\textbf{Model and conventions.} A point particle interacts with each wall atom through $u(s)=4\varepsilon[(\sigma/s)^{12}-(\sigma/s)^6]$. The wall atoms are smeared into one sheet of uniform areal density $n_s$. $R$ is the radius of a cylinder or sphere, or the half-width of a slit between two sheets, and $r<R$ is the displacement from the axis, centre or midplane. Write $q=\sigma/R$ and $x=r/R$. The zero of energy is infinite separation.

\textbf{(a) Dimensional analysis (3 marks).} The sum over the wall is linear in $n_s$ and in $\varepsilon$, so
\begin{equation}
V=n_s\varepsilon\sigma^2\,F(q,x).
\end{equation}
Changing $n_s$ or $\varepsilon$ rescales the energy and moves no crossover. These depend on $R/\sigma$ and $r/R$.

The reference is a flat sheet at distance $z$:
\begin{equation}
V_f(z)=2\pi n_s\int_z^\infty u(s)\,s\,ds
=2\pi n_s\varepsilon\sigma^2\left[\frac25\left(\frac{\sigma}{z}\right)^{10}-\left(\frac{\sigma}{z}\right)^4\right].
\end{equation}
Its minimum is at $z=\sigma$, with depth $D=\frac{6\pi}{5}n_s\varepsilon\sigma^2$.

\textbf{(b) Curved walls (5 marks).} For the cylinder, integrate along the axis with
\begin{equation}
\int_{-\infty}^{\infty}\frac{dt}{(1+t^2)^3}=\frac{3\pi}{8},\qquad
\int_{-\infty}^{\infty}\frac{dt}{(1+t^2)^6}=\frac{63\pi}{256}.
\end{equation}
The remaining angular integral gives
\begin{equation}
V=3\pi n_s\varepsilon\sigma^2\left[\frac{21}{32}q^{10}M_{11}(x)-q^4M_5(x)\right],
\end{equation}
\begin{equation}
M_n(x)=\int_0^\pi(1+x^2-2x\cos\phi)^{-n/2}\,d\phi .
\end{equation}
For the sphere, $s^2=R^2+r^2-2Rr\cos\theta$ turns the area element into $2\pi(R/r)\,s\,ds$, hence
\begin{equation}
V=\frac Rr\left[V_f(R-r)-V_f(R+r)\right].
\end{equation}

\textbf{(c) Near the centre (5 marks).} Expansion for $x\ll1$ gives, for all three shapes,
\begin{equation}
V=C\,n_s\varepsilon\sigma^2\left[b\,q^{10}(1+\alpha x^2)-q^4(1+\beta x^2)\right]+O(x^4).
\end{equation}
\begin{center}
\begin{tabular}{lcccc}
 & $C$ & $b$ & $\alpha$ & $\beta$\\
slit & $4\pi$ & $2/5$ & $55$ & $10$\\
cylinder & $3\pi^2$ & $21/32$ & $121/4$ & $25/4$\\
sphere & $16\pi$ & $1$ & $22$ & $5$
\end{tabular}
\end{center}
At $x=0$ the two regimes of pore size are
\begin{equation}
V(0)=C n_s\varepsilon\sigma^2\times
\begin{cases}
b\,q^{10}\left[1-(R/\sigma)^6/b\right], & R\ll\sigma,\\
-q^4\left[1-b(\sigma/R)^6\right], & R\gg\sigma.
\end{cases}
\end{equation}
Repulsion and attraction cancel at $R_0$. Setting $\partial V(0)/\partial R=0$ at fixed $n_s$ gives the deepest central well, at $R_*$. The quadratic term changes sign at $R_c$:
\begin{equation}
\frac{R_0}{\sigma}=b^{1/6},\quad
\frac{R_*}{\sigma}=\left(\frac{5b}{2}\right)^{1/6},\quad
\frac{R_c}{\sigma}=\left(\frac{b\alpha}{\beta}\right)^{1/6},
\end{equation}
\begin{equation}
\frac{|V(0)|_{R_*}}{D}=\frac{C}{2\pi}\left(\frac{2}{5b}\right)^{2/3}.
\end{equation}
\begin{center}
\begin{tabular}{lcccc}
 & $R_0/\sigma$ & $R_*/\sigma$ & $R_c/\sigma$ & depth$/D$ at $R_*$\\
slit & 0.858 & 1.000 & 1.14 & 2.00\\
cylinder & 0.932 & 1.086 & 1.21 & 3.39\\
sphere & 1.00 & 1.165 & 1.28 & 4.34
\end{tabular}
\end{center}
For $R<R_c$ the centre is a local minimum; for $R>R_c$ it is a local maximum across the pore, and the particle moves towards the wall.

Slit, cylinder and sphere are compared through their central energy $V(0)/D$ as a function of $R/\sigma$, with $n_s$, $\varepsilon$ and $\sigma$ held fixed. From slit to cylinder to sphere the well deepens from 2.00$\,D$ to 3.39$\,D$ and 4.34$\,D$, and its minimum shifts to larger $R/\sigma$. In wider pores all three curves rise above the minimum of a single flat sheet, marked by the horizontal line.

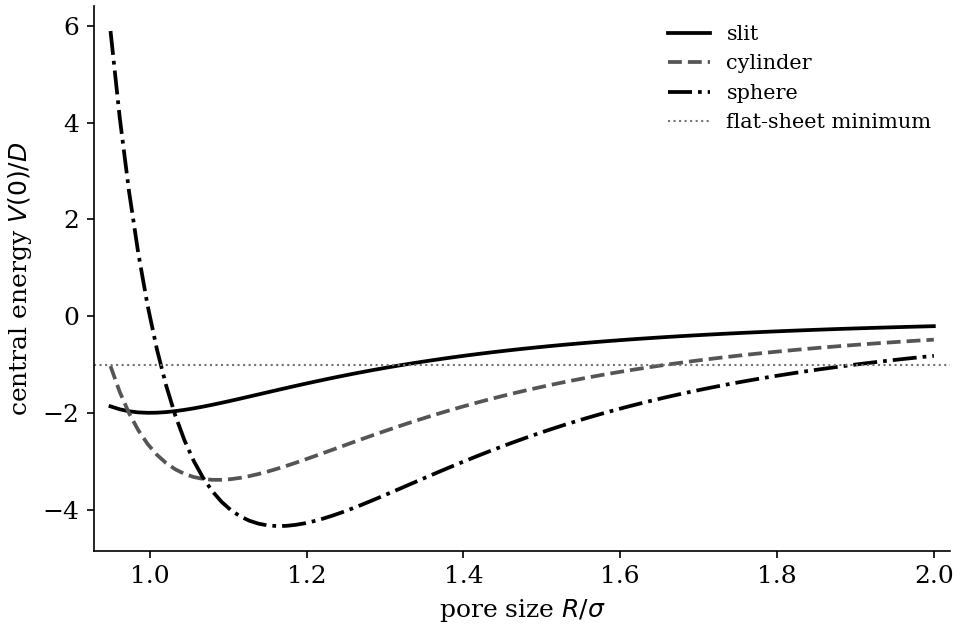

\textbf{(d) Near a weakly curved wall (4 marks).} Let $d=R-r$ with $d^2\ll Rr$. In the cylinder put $y=2\sqrt{Rr}\sin(\phi/2)$. The in-plane distance squared is then $d^2+y^2$, and
\begin{equation}
R\,d\phi=\sqrt{\frac Rr}\left[1+\frac{y^2}{8Rr}+\dots\right]dy .
\end{equation}
Averaging $y^2$ with weight $(d^2+y^2)^{-n/2}$ gives $d^2/(n-3)$, so
\begin{equation}
V\simeq2\pi n_s\varepsilon\sigma^2\sqrt{\frac Rr}\left[\frac25\frac{\sigma^{10}}{d^{10}}\left(1+\frac{d^2}{64Rr}\right)-\frac{\sigma^4}{d^4}\left(1+\frac{d^2}{16Rr}\right)\right].
\end{equation}
The leading factor is thus $\sqrt{R/r}$ for the cylinder and, from (b), $R/r$ for the sphere. Since $V_f'(\sigma)=0$, the shift of the minimum enters the depth at second order, and for $R\gg\sigma$
\begin{equation}
\frac{\text{depth}}{D}=1+\frac{\sigma}{2R}\ \text{(cylinder)},\qquad
1+\frac{\sigma}{R}\ \text{(sphere)},
\end{equation}
up to terms of order $(\sigma/R)^2$.

\textbf{(e) $\mathrm{H_2}$ at the centre of $\mathrm{C_{60}}$ (3 marks).} Treat $\mathrm{H_2}$ as a point and the cage as $N=60$ atoms on a sphere. The assumed model parameters are $R=3.5$ \AA, $\sigma=3.0$ \AA\ and $\varepsilon=3$ meV. With $n_s=N/(4\pi R^2)$,
\begin{equation}
V(0)=4N\varepsilon(q^{12}-q^6)=-172\ \text{meV}.
\end{equation}
A flat sheet of the same $n_s$ has $D=39.7$ meV, so the enhancement is 4.34. Here $R/\sigma=1.167$, which lies between $R_0/\sigma$ and $R_c/\sigma$: the centre is attractive and a local minimum. The quadratic term gives $V\simeq V(0)+\frac12kr^2$ with
\begin{equation}
k=\frac{8N\varepsilon}{R^2}(22q^{12}-5q^6)=174\ \text{meV/\AA}^2 .
\end{equation}
If $R$ varies at fixed $N$ instead of fixed $n_s$, the optimum moves to $R=2^{1/6}\sigma=1.122\,\sigma$, with depth $N\varepsilon=180$ meV. These energies belong to the assumed model.